Buoyancy-driven coolant rise between immersed boards

Memory modules stand upright in a bath of fluorinated dielectric liquid. Neighbouring boards form a vertical gap that is open to the bath at the bottom and at the top. The liquid in the gap is heated, becomes lighter than the bath and rises, and fresh bath liquid enters from below. The flow rate is therefore not prescribed. It follows from the heat, and with it follows the temperature at which the liquid leaves the gap.

Statement and conventions

The boards have height L and clear spacing b. Each face releases the uniform heat flux q, so one gap receives 2q per unit of board area. The coordinate x runs upward from the inlet at x = 0 to the outlet at x = L. The coordinate y runs across the gap from −b/2 to b/2. All flow rates, forces and powers are taken per unit board width, and the flow is uniform along that width.

The liquid has density ρ at the bath temperature T₀, specific heat c, viscosity μ, thermal conductivity k and volumetric expansion coefficient β. These are constants, except that the weight of the liquid uses the density ρ[1 − β(T − T₀)]. The bath outside the gap is at rest and has the temperature T₀ at every height. The upward velocity is u, and its mean over the gap is U. The bulk temperature T_b is the velocity-weighted mean,

T_b = (1/(U b)) ∫ u T dy,

where integrals over y run from −b/2 to b/2 unless other limits are stated. The bulk excess is ϑ(x) = T_b(x) − T₀, and the outlet rise is ΔT = ϑ(L). The result to be derived is

ΔT = √[48 μ q L / (ρ² c g β b³)].   (1)

Both derivations use the steady heat balance. Axial conduction and frictional heating are left out, and the entering liquid has the temperature T₀. The heat released below height x is then carried upward through the section at x:

∫ ρ c (T − T₀) u dy = 2 q x.   (2)

With the definition of the bulk temperature this becomes

ϑ(x) = 2 q x / (ρ c U b),   ΔT = 2 q L / (ρ c U b).   (3)

One unknown, U, is left. The first derivation finds it from forces and pressures at each height. The second finds it from the mechanical power of the whole gap.

First derivation: velocity profile and pressure

Write the pressure in the gap as the hydrostatic pressure of the bath at the same height plus a remainder P. The hydrostatic part has the gradient −ρg and balances the weight of liquid at T₀. The remaining body force on the warm liquid is ρgβ(T − T₀), directed upward.

In a slender gap P depends on x alone. The developed velocity depends on y alone, so a liquid element does not accelerate. Take the buoyancy at each height to be that of the bulk temperature. The vertical force balance is then

μ d²u/dy² = dP/dx − ρ g β ϑ(x).   (4)

The left side depends on y alone and the right side on x alone, so both equal a constant. Integrating twice with u = 0 at y = ±b/2 gives a parabola. Its amplitude is fixed by the mean velocity:

u = (3/2) U (1 − 4y²/b²).   (5)

The second derivative of (5) is −12U/b². Equation (4) therefore reduces to

dP/dx = ρ g β ϑ(x) − 12 μ U / b².   (6)

The last term is the wall friction per unit volume of liquid. Near the inlet ϑ is small, friction exceeds buoyancy and P falls with height. Near the outlet buoyancy exceeds friction and P rises again.

The gap is open at both ends. With inlet and outlet pressure losses left out, P(0) = P(L) = 0. Integrating (6) over the height gives

12 μ U L / b² = ρ g β ∫₀ᴸ ϑ dx.   (7)

From (3), the integral of ϑ is

∫₀ᴸ ϑ dx = (2q/(ρ c U b)) · L²/2 = q L² / (ρ c U b).

Insert this in (7). The density cancels on the right:

12 μ U L / b² = g β q L² / (c U b).

Multiplying by U b²/(12 μ L) gives

U² = g β q L b / (12 μ c).   (8)

The rise follows by squaring the second relation in (3) and inserting (8):

ΔT² = 4 q² L² / (ρ² c² b² U²)
    = [4 q² L² / (ρ² c² b²)] · [12 μ c / (g β q L b)]
    = 48 μ q L / (ρ² c g β b³).

The positive root is (1), since the liquid is heated.

The pressure follows as well. Because ϑ is linear in x, (7) says that its mean value ΔT/2 satisfies

ρ g β ΔT / 2 = 12 μ U / b².   (9)

Thus (6) becomes dP/dx = (12μU/b²)(2x/L − 1), and integration from the inlet yields

P(x) = −12 μ U x (L − x) / (b² L).   (10)

The pressure in the gap lies below that of the bath at the same height. The deficit is largest at mid-height, where it equals 3μUL/b². This suction draws bath liquid through the lower half of the gap.

Second derivation: power supplied and power dissipated

This route uses neither a solution of the force balance for u nor the pressure distribution. It equates the power delivered by buoyancy with the power lost to viscosity.

Power supplied. The buoyant force per unit volume is ρgβ(T − T₀), and the liquid moves with velocity u. The power delivered in the whole gap is

W = ∫₀ᴸ ∫ ρ g β (T − T₀) u dy dx.

The inner integral is gβ/c times the heat flow on the left of (2). Hence

W = (gβ/c) ∫₀ᴸ 2 q x dx = g β q L² / c.   (11)

The velocity has dropped out. A faster stream is cooler in the same proportion, so the power depends on the heat released and on the height over which that heat is lifted. It depends neither on the viscosity nor on the gap width. Equation (11) also holds for any distribution of temperature across the gap, because (2) contains the velocity-weighted temperature.

Power balance. The bath pressure acts at both ends, so P = 0 there and P does no net work on the stream. The boards are at rest and do no work. With the kinetic energy of the leaving stream left out, W equals the viscous dissipation D. In a slender gap

D = μ ∫₀ᴸ J dx,   J = ∫ (du/dy)² dy.

A lower bound on J. Let u be any profile with u = 0 at both boards and mean U. Integration by parts gives

U b = ∫ u dy = −∫ y (du/dy) dy,

because the boundary term vanishes. The Cauchy–Schwarz inequality then gives

U² b² ≤ (∫ y² dy) · J = (b³/12) J,

and therefore

J ≥ 12 U² / b.   (12)

Equality requires du/dy to be proportional to y. A profile with that slope which vanishes at both boards exists, so the bound is attained.

Why the flow takes the minimum. For a developed stream, whose liquid does not accelerate, the principle of virtual power states that, for any trial velocity v(y) vanishing at the boards, the viscous virtual power equals that of the applied forces. Choose a trial velocity with no net flow, ∫ v dy = 0. If pressure gradient and buoyancy are uniform across the gap, their virtual power is a constant times ∫ v dy, which is zero. Hence

∫ (du/dy)(dv/dy) dy = 0.

Any competing profile with the same flow rate can be written u + v. Its value of J is

∫ (du/dy + dv/dy)² dy = ∫ (du/dy)² dy + ∫ (dv/dy)² dy,

which is not smaller than that of u. The actual flow therefore has the least J for its flow rate, and by (12) this least value is 12U²/b. The dissipation is

D = 12 μ U² L / b.   (13)

Result. Setting (13) equal to (11) gives

12 μ U² L / b = g β q L² / c,

or U² = gβqLb/(12μc). The heat balance now gives the rise. Solve (3) for the velocity, U = 2qL/(ρ c b ΔT), and insert it in the power balance:

(12 μ L / b) · 4 q² L² / (ρ² c² b² ΔT²) = g β q L² / c.

Multiplication by c ΔT²/(g β q L²) yields

ΔT² = 48 μ q L / (ρ² c g β b³),

which is again (1).

What each route assumes

Shared premises. Both routes take a steady laminar flow in a slender gap with no slip at the boards, constant properties apart from the buoyant density, a still bath at uniform temperature, and the heat balance (2). Both leave out losses at the ends.

The first route. It assumes a developed profile, so that (4) contains no acceleration. It assumes buoyancy at the bulk temperature, so that the right side of (4) does not vary across the gap. It also assumes P = 0 immediately inside both openings.

The second route. The supplied power (11) needs no assumption about the temperature profile. A developed profile and uniform buoyancy across the gap are assumed at one point, where the actual flow is identified with the profile of least dissipation. The end condition enters through the power balance, in which the outgoing kinetic energy is dropped.

The second route therefore gives a further result. Let the temperature vary across the gap and let the leaving stream carry kinetic energy, while the other shared premises remain and no liquid enters from above. The bound (12) still holds at each height, and the kinetic power is not negative. Thus

12 μ U² L / b ≤ g β q L² / c.

The velocity cannot exceed (8), and by (3) the rise cannot be less than (1). Under these premises, (1) is a lower bound on the outlet rise.

The effect of temperature variation across the gap

The premise of uniform buoyancy can be tested by calculating its first correction. Let the temperature profile be developed, so that every point at fixed y warms with height at the rate 2q/(ρcUb). Use s = 2y/b, which runs from −1 to 1. With the parabola (5), the heat equation ρcu ∂T/∂x = k ∂²T/∂y² becomes

∂²T/∂s² = (3qb/(4k)) (1 − s²).

Two integrations, with symmetry about s = 0 and the constant set by the bulk temperature, give

T − T_b = (3qb/(4k)) f(s),   f(s) = s²/2 − s⁴/12 − 13/140.   (14)

The slope at the board is q/k, as the imposed flux requires. At s = 1 equation (14) gives the excess of the board surface over the bulk liquid,

T_w − T_b = 17 q b / (70 k).   (15)

Let v be the change in velocity caused by (14) at fixed flow rate, and define

ε = q b / (k ΔT).

With (9) in the form ρgβb²/(μU) = 24/ΔT, the force balance for the change is

d²v/ds² = −(9/2) ε U [f(s) − κ],   v(±1) = 0,   ∫ v ds = 0,

where the last integral runs from −1 to 1 and κ represents a possible change in pressure gradient. Multiply the differential equation by 1 − s² and integrate from −1 to 1. After two integrations by parts the left side is −2∫ v ds, which is zero. On the right, the integral of (1 − s²)f vanishes because f is measured from the velocity-weighted mean. Hence κ = 0. To first order in ε, the pressure equation (6) is unchanged, and the bulk temperature is the correct driving temperature.

One integration, with v symmetric about s = 0, gives

dv/ds = −(9/2) ε U (s³/6 − s⁵/60 − 13s/140).

The dissipation at fixed flow rate increases by the term quadratic in v, since the cross term vanishes. For the parabola, ∫ (du/ds)² ds = 6U² over the same interval. The relative increase is therefore

δ = (1/(6U²)) ∫ (dv/ds)² ds = K ε²,   K = 0.00339.   (16)

The leading correction to the dissipation is quadratic in ε.

The kinetic energy of the leaving stream

The parabolic stream carries away the kinetic power

∫ (ρu³/2) dy = (27/35) ρ U³ b.

Its ratio to the dissipation (13) is

χ = (9/140) ρ U b² / (μ L).   (17)

With both corrections included to first order in δ and χ, the power balance is

(12 μ U² L / b)(1 + δ + χ) = g β q L² / c.

Because ΔT is inversely proportional to U, the corrected rise is ΔT[1 + (δ + χ)/2] to the same order. This estimate takes the profile as developed from inlet to outlet and leaves out viscous losses outside the gap.

A model pair of modules

Take boards of height L = 30 mm with a clear gap b = 0.8 mm and a flux q = 500 W/m² from each face. Gravity is g = 9.81 m/s². The model liquid has these assumed properties:

ρ = 1700 kg/m³
c = 1100 J/(kg K)
μ = 0.001 kg/(m s)
β = 0.0014 K⁻¹
k = 0.06 W/(m K)

The numbers below belong to this model liquid.

Equation (8) gives a mean velocity U = 3.53 mm/s. Equation (1) gives an outlet rise

ΔT = 5.68 K.

The largest pressure deficit, 3μUL/b², is 0.497 Pa. By (15) the board surface is 1.62 K warmer than the bulk liquid where the temperature profile is developed. At the outlet the surface then lies 7.29 K above the bath.

The premises can be checked with the same numbers. The fractional density deficit at the outlet is βΔT = 0.0079. The parameter ε is 1.17, which gives δ = 0.0047. The kinetic ratio is χ = 0.0082. All three of βΔT, δ and χ are below one hundredth. The corrected outlet rise is 5.71 K.

Frictional heating was left out of (2). Its ratio to the heat released is W/(2qL) = gβL/(2c), which equals 1.9 × 10⁻⁷ here.

Consequences for board spacing and load

Equation (8) gives U ∝ b^(1/2), so the flow rate per unit width, Ub, varies as b^(3/2). At fixed q and L the heat per unit width is fixed, and the rise varies as b^(−3/2). Halving the gap multiplies the outlet rise by 2^(3/2) = 2.83.

The rise grows as q^(1/2). Doubling the flux multiplies U by √2 and the rise by √2, because the warmer column drives a faster stream. The ratio ΔT/q consequently falls as q^(−1/2).

The rise also grows as L^(1/2). A taller board adds heat in proportion to L, while the velocity increases as L^(1/2).

For a prescribed outlet rise, (1) can be solved for the gap:

b = [48 μ q L / (ρ² c g β ΔT²)]^(1/3).   (18)

For a prescribed rise of 4 K, with the same boards, flux and model liquid, (18) gives b = 1.01 mm. At this spacing (16) and (17) give δ = 0.015 and χ = 0.015. The corrected rise is 4.06 K, so the corrections place the outlet slightly above the prescribed temperature.

The surface excess (15) changes in the opposite direction to the outlet rise: it is proportional to b. Widening the gap cools the leaving liquid but increases the temperature difference between the board and the liquid beside it. For a limit on the surface temperature, the relevant quantity in the developed region at the outlet is the sum

T_w(L) − T₀ = √[48 μ q L / (ρ² c g β b³)] + 17 q b / (70 k).

The first term expresses the flow that buoyancy can sustain through the gap. The second expresses conduction across that flow.

As the gap widens, the outlet rise falls while the surface excess over the bulk liquid grows, so their sum falls more and more slowly. The curves show (1), (15) and this sum against b for the model liquid, with L = 30 mm and q = 500 W/m² held fixed.

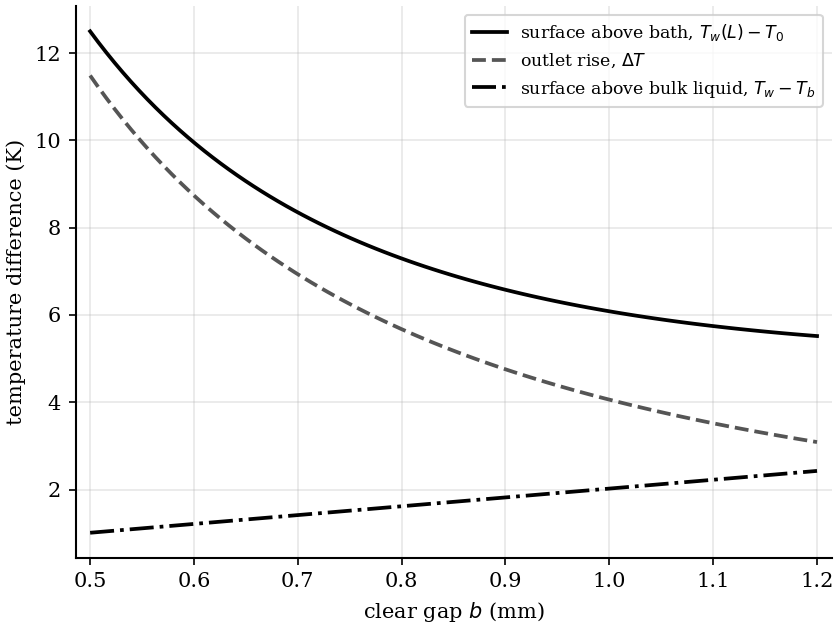

